# Doping ratio and tunnelling energy

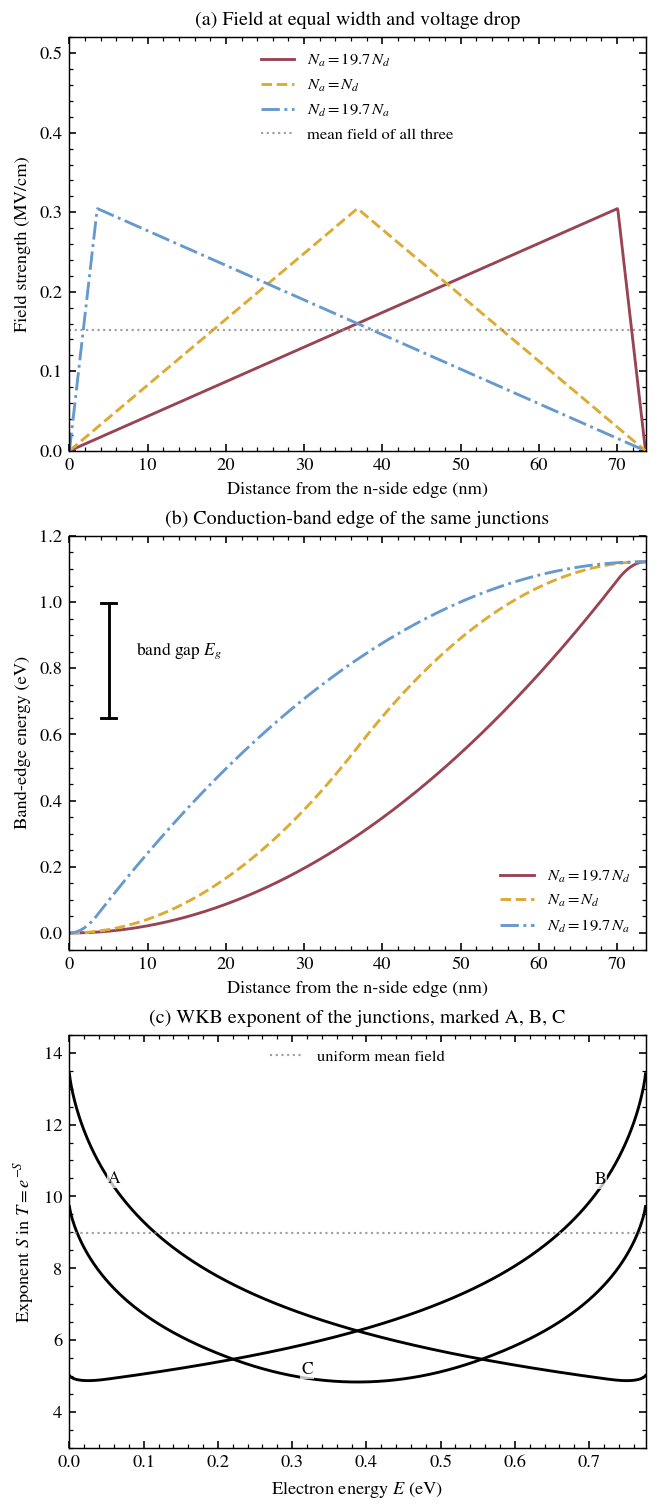

Three model p–n junctions, made of a material close to indium arsenide, share one depletion width and one voltage drop under reverse bias. Only the ratio of acceptor density $N_a$ to donor density $N_d$ differs. Which lets electrons tunnel most easily from the p-side valence band to the n-side conduction band?

Slide the gap bar in panel (b) until its foot stands at the electron's energy $E$. The horizontal distance over which a band edge climbs from foot to top is the tunnelling path. For $E=0$ it is about 14 nm on the light blue curve and 40 nm on the dark red one. These junctions are therefore B and A in panel (c), where their exponents differ by about 8.4. The transmission $T$ differs by $e^{8.4}$, a factor of over four thousand.

Now follow the lowest curve in (c) from left to right. The lead passes from B to the symmetric junction C, then to A; the two crossings mark where each choice of doping stops being best.

The three minima lie almost level. All three junctions reach the same peak field in (a), but at different heights on the band edge. Here, the doping ratio mainly selects *which* electrons tunnel easily, and hardly changes the best transmission available.

Run time: the run behind this needed 0.05 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
